# Breakdown of a gate-edge barrier: a wrong lifetime and its repair

A barrier breaks down when its first leakage path is complete, so its lifetime depends on the number of places where a path can form. **The first attempt below is wrong** about this dependence and reaches a wrong lifetime. At each prompt, predict the next step before reading on.

## The model and the question

A GaN transistor has a gate of width $W$ and of length $L_g$, the length being measured along the direction from source to drain. Under the gate lies an AlN barrier of thickness $d$ = 4 nm. Four premises define the model.

1. **Cells.** The barrier is divided into cubic cells of assumed side $a$ = 1 nm. A column through the barrier then holds $n = d/a$ = 4 cells. All lateral lengths are whole multiples of $a$.
2. **Stress.** A constant off-state stress acts uniformly on a strip along the drain-side edge of the gate. The strip spans the width $W$ and has an assumed length $L$ = 40 nm, with $L \le L_g$. The stress and the length $L$ are the same in every device. Cells outside the strip stay intact.
3. **Defects.** A stressed cell has become defective by time $t$ with probability $p = (t/\tau)^\alpha$, for $0 \le t \le \tau$. Cells fail independently and do not recover. The exponent is assumed to be $\alpha$ = 0.4, and the time constant $\tau$ is common to all stressed cells.
4. **Breakdown.** The barrier breaks down as soon as all $n$ cells of one straight column are defective. Paths that step sideways are not counted.

The lifetimes that follow belong to this model and its assumed parameters. They are not properties of AlN.

Let $F(t)$ be the probability of breakdown by time $t$, and let $H = -\ln(1-F)$ be the cumulative hazard. A Weibull law has the form

$$F = 1-\exp\left[-(t/\eta)^\beta\right], \qquad \ln H = \beta\ln(t/\eta). \tag{1}$$

The Weibull slope $\beta$ is the slope of $\ln H$ against $\ln t$. The scale time $\eta$ is the time at which $H = 1$. Solving (1) for the time at which a fraction $F$ has failed gives

$$t_F = \eta\,[-\ln(1-F)]^{1/\beta}. \tag{2}$$

Two devices are held at the same stress.

| Device | Width $W$ | Gate length $L_g$ | Scale time |
|---|---|---|---|
| A, test transistor | 100 µm | 0.2 µm | 50000 s (made-up reading) |
| B, large transistor | 10 mm | 2 µm | to be found |

The question is the scale time of B, and the time by which 1 % of the devices of type B have broken down.

## The attempt (wrong)

A tilde marks a quantity as the attempt computes it. One of the five lines contains the fault.

> **Predict.** What is the probability that one stressed column is defective all the way through?

**Line 1.** Its $n$ cells fail independently, so their probabilities multiply:

$$q = p^n = (t/\tau)^{n\alpha}.$$

**Line 2.** The gate covers an area $WL_g$ and each column takes up $a^2$, so the number of columns that can break down is

$$\tilde N = \frac{WL_g}{a^2}.$$

**Line 3.** The device survives if each of these columns survives. For $q \ll 1$,

$$1-\tilde F = (1-q)^{\tilde N} \approx \exp\left[-\frac{WL_g}{a^2}\left(\frac{t}{\tau}\right)^{n\alpha}\right].$$

**Line 4.** Comparison with (1) gives the slope $\beta = n\alpha$ = 1.6 and the scale time

$$\tilde\eta = \tau\left(\frac{a^2}{WL_g}\right)^{1/\beta}.$$

**Line 5.** In the ratio of two devices $\tau$ and $a$ cancel, so the reading on A fixes the prediction for B:

$$\tilde\eta_B = \eta_A\left(\frac{W_A L_{g,A}}{W_B L_{g,B}}\right)^{1/\beta}.$$

**Wrong answer.** The scale time of B comes out as 667 s. By (2), the fraction 1 % would have failed after 37.6 s.

## The symptom

> **Predict.** Three checks are available: the Weibull slope, the change of lifetime with gate width, and its change with gate length. Which one exposes the attempt?

The slope does not expose it. Line 3 gives

$$\ln\tilde H = \ln\tilde N + n\alpha\ln(t/\tau).$$

Any count that is independent of time enters as an additive constant. A wrong count shifts this straight line and leaves its slope unchanged.

The width does not expose it either. Doubling $W$ doubles the gate area and also doubles the strip area, so a count based on either area changes by the same factor.

The gate length does expose it. Build a device C from A by extending the gate toward the source until its length equals that of B, keeping the width and the drain-side edge as they are. By premise 2, every cell added under the gate stays intact. Devices A and C contain the same number of stressed columns under the same stress, so they have the same $F(t)$, and $\eta_C = \eta_A$ = 50000 s. Line 4 says instead

$$\tilde\eta_C = \eta_A\left(\frac{L_{g,A}}{L_{g,B}}\right)^{1/\beta},$$

which is 1.19 × 10⁴ s. **The attempt shortens the life of a device by adding cells that cannot fail.** As $L_g \to \infty$ it even sends the lifetime to zero, although the stressed strip has not changed.

The same contradiction appears if line 4 is used to extract $\tau$ from the two equal scale times. Device A gives 1.83 × 10⁹ s and device C gives 7.71 × 10⁹ s. Premise 3 requires a single value.

## The faulty line

> **Predict.** Which line first brings in the gate length, and which premise does it ignore?

The fault is in **line 2**, which ignores the confinement of the stress in premise 2. The exponent in $(1-q)^{\tilde N}$ has to count the columns whose failure probability is $q$. Line 1 derived that probability for a stressed column, and line 2 hands it to every column under the gate.

In device B the attempt counts 2.00 × 10¹⁰ columns. The strip holds 4.00 × 10⁸ of them, or 2.0 %. Lines 3 to 5 carry the wrong count forward without adding a further mistake.

## The mended derivation

> **Predict.** What factor does an unstressed column contribute to the survival probability of the device?

It contributes a factor of one, because its failure probability is zero. Different columns share no cells, so they are independent and their survival probabilities multiply:

$$1-F = (1-q)^{WL/a^2}\cdot 1^{W(L_g-L)/a^2} = (1-q)^N, \qquad N = \frac{WL}{a^2}. \tag{3}$$

The gate length has dropped out, as the comparison of A and C demands.

> **Predict.** A column holds few cells. Does the step from (3) to an exponential need a large $n$?

It needs a small $q$, whatever the value of $n$. Taking the logarithm of (3),

$$H = -N\ln(1-q) = N\int_0^q\frac{du}{1-u}.$$

For $q < 1$ the integrand lies between $1$ and $1/(1-q)$, so

$$Nq \le H \le \frac{Nq}{1-q}. \tag{4}$$

For $q \ll 1$ we may therefore put $H \approx Nq$. With $q$ from line 1, this gives the percolation law

$$\boxed{F(t) \approx 1-\exp\left[-\frac{WL}{a^2}\left(\frac{t}{\tau}\right)^{n\alpha}\right]} \tag{5}$$

under premises 1 to 4 and the condition $q \ll 1$. Comparison with (1) yields

$$\beta = n\alpha, \qquad \eta = \tau\left(\frac{a^2}{WL}\right)^{1/(n\alpha)}. \tag{6}$$

At fixed strip length $L$, the scale time falls as $W^{-1/(n\alpha)}$ and is independent of $L_g$.

The bound (4) also measures the approximation. Up to the scale time, $q \le 1/N$, so $H$ exceeds $Nq$ by a fraction of at most $1/(N-1)$. Device A has $N$ = 4.00 × 10⁶ stressed columns, which makes this fraction 2.5 × 10⁻⁷. The bound is smaller for the wider device B. At the scale time of A the cell probability is $p = N^{-1/n}$ = 0.0224, so that time lies within the range $t \le \tau$ of premise 3.

> **Predict.** Which ratio now replaces the ratio of gate areas in line 5?

The ratio of strip areas replaces it. Since $L$ is common to both devices, this is the ratio of widths:

$$\eta_B = \eta_A\left(\frac{W_A}{W_B}\right)^{1/\beta}. \tag{7}$$

**Correct answer in the model.** The scale time of B is 2810 s, and the fraction 1 % has failed after 159 s. Equation (6) now returns one cell time constant from A, B and C alike, $\tau$ = 6.69 × 10⁸ s.

## The size of the error

> **Predict.** The attempt overcounts the columns of B by the factor $L_{g,B}/L$ = 50. Is its lifetime too short by that factor?

It is not, for two reasons. First, the count enters the scale time with the power $-1/\beta$. If the true $\tau$ were inserted in line 4, division of (6) by line 4 would give

$$\frac{\eta}{\tilde\eta} = \left(\frac{L_g}{L}\right)^{1/\beta},$$

which is 11.5 for device B.

Second, the attempt was calibrated on A, whose columns it also overcounts. To reproduce the reading on A it takes a time constant that is too large by the factor $(L_{g,A}/L)^{1/\beta}$ = 2.73. This cancels part of the error, and what remains is

$$E = \frac{\eta_B}{\tilde\eta_B} = \left(\frac{L_{g,B}}{L_{g,A}}\right)^{1/(n\alpha)}. \tag{8}$$

For the 4 nm barrier with 4 cells per path, **the attempt's lifetime is too short by the factor $E$ = 4.22**. The assumed strip length does not appear in (8). Both calculations have the same slope, so by (2) the factor $E$ applies to every $t_F$ within the range of (5).

At a fixed time, the attempt overstates the hazard of B by $E^\beta = L_{g,B}/L_{g,A}$. Since $1-F = e^{-H}$, its failure probability is

$$\tilde F = 1-(1-F)^{L_{g,B}/L_{g,A}}.$$

| Quantity for device B | Attempt (wrong) | Mended |
|---|---|---|
| Weibull slope | 1.6 | 1.6 |
| Scale time | 667 s | 2810 s |
| Time to 1 % failures | 37.6 s | 159 s |
| Fraction failed at 159 s | 9.56 % | 1 % |

> **Predict.** Can the same slip make a lifetime come out too long?

It can. Equation (8) changes from above one to below one when the predicted device has a shorter gate than the calibration device. Calibrated on the correct scale time of B, the attempt gives A a scale time of 2.11 × 10⁵ s in place of 50000 s. At the time it announces for 1 % failures, 9.56 % of the devices of type A have failed. For equal gate lengths $E = 1$, so a set of devices that differ in width alone hides the slip.

> **Predict.** Keep $d$ and $\alpha$ fixed and assume larger cells, so that fewer of them make a path. Does the error grow or shrink?

It grows, because $\ln E$ is proportional to $1/n$. In each row below, the model is calibrated afresh on device A.

| Cells per path $n$ | Cell side $a = d/n$ (nm) | Slope $n\alpha$ | Error factor $E$ |
|---|---|---|---|
| 2 | 2 | 0.80 | 17.8 |
| 3 | 1.33 | 1.2 | 6.81 |
| 4 | 1 | 1.6 | 4.22 |
| 5 | 0.800 | 2.0 | 3.16 |

## When the full gate area is the right count

Relax premise 2 so that the cells under the rest of the gate also fail, with the same exponent $\alpha$ and a time constant $r\tau$, where $r \ge 1$.

> **Predict.** With what weight does a column outside the strip now enter the hazard?

Its failure probability is $(t/r\tau)^{n\alpha} = r^{-\beta}q$, so its weight is $r^{-\beta}$. The hazards of independent columns add. For $q \ll 1$, equations (5) and (6) therefore hold with $L$ replaced by

$$L_{\mathrm{eff}} = L + (L_g-L)\,r^{-\beta}. \tag{9}$$

At $r = 1$ this equals $L_g$: the attempt solves the problem of a uniformly stressed gate. As $r \to \infty$ it tends to $L$, which restores the edge law. The strip supplies more than half of the hazard when $r > [(L_g-L)/L]^{1/\beta}$, a threshold of 11.4 for device B.

With an assumed $r$ = 100, the effective lengths are 40.1 nm for A and 41.2 nm for B. The error factor of the attempt becomes

$$E_r = \left(\frac{L_{g,B}}{L_{g,A}}\cdot\frac{L_{\mathrm{eff},A}}{L_{\mathrm{eff},B}}\right)^{1/\beta},$$

which is 4.14, compared with 4.22 when the stress is confined to the strip.

Replacing $L$ by $L_{\mathrm{eff}}$ from (9) connects the mended law to the attempt, as the plot of scale time against gate length shows for $W$ = 10 mm, $L$ = 40 nm and $\beta$ = 1.6. Each curve is calibrated on device A, so all of them cross at its gate length of 0.2 µm; the mended scale time is constant, while the attempt falls as $L_g^{-1/\beta}$ and is too long for shorter gates and too short for longer ones. The curve for $r$ = 100 stays close to the mended law, whereas that for $r$ = 10 bends toward the slope of the attempt as the columns outside the strip take over the hazard.

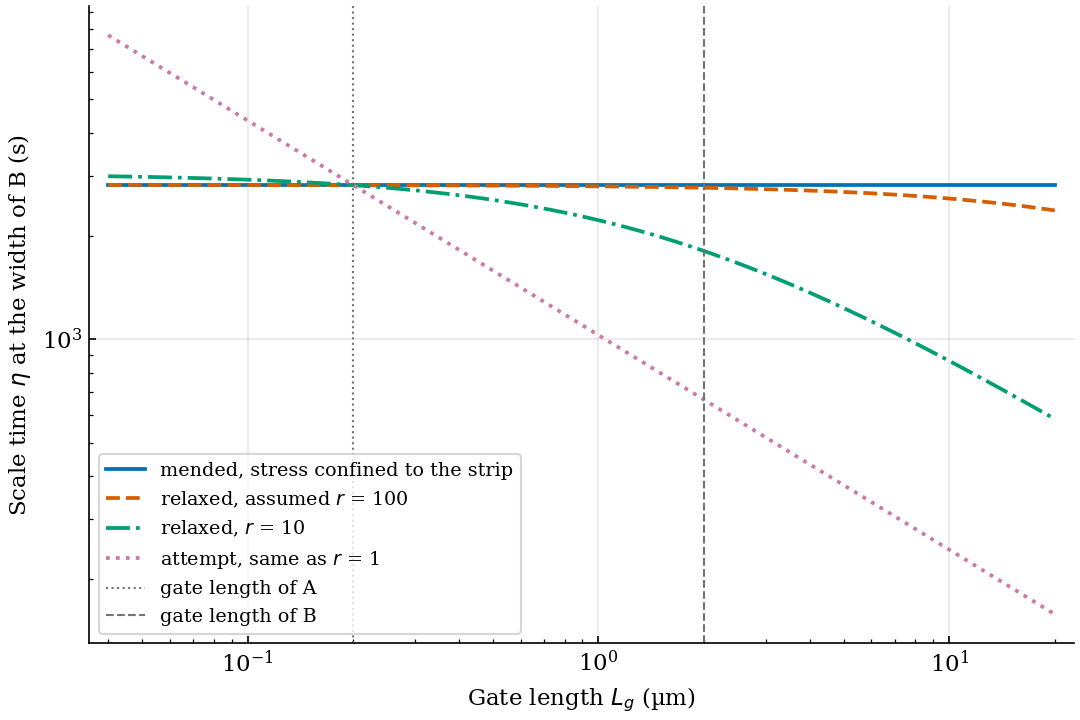

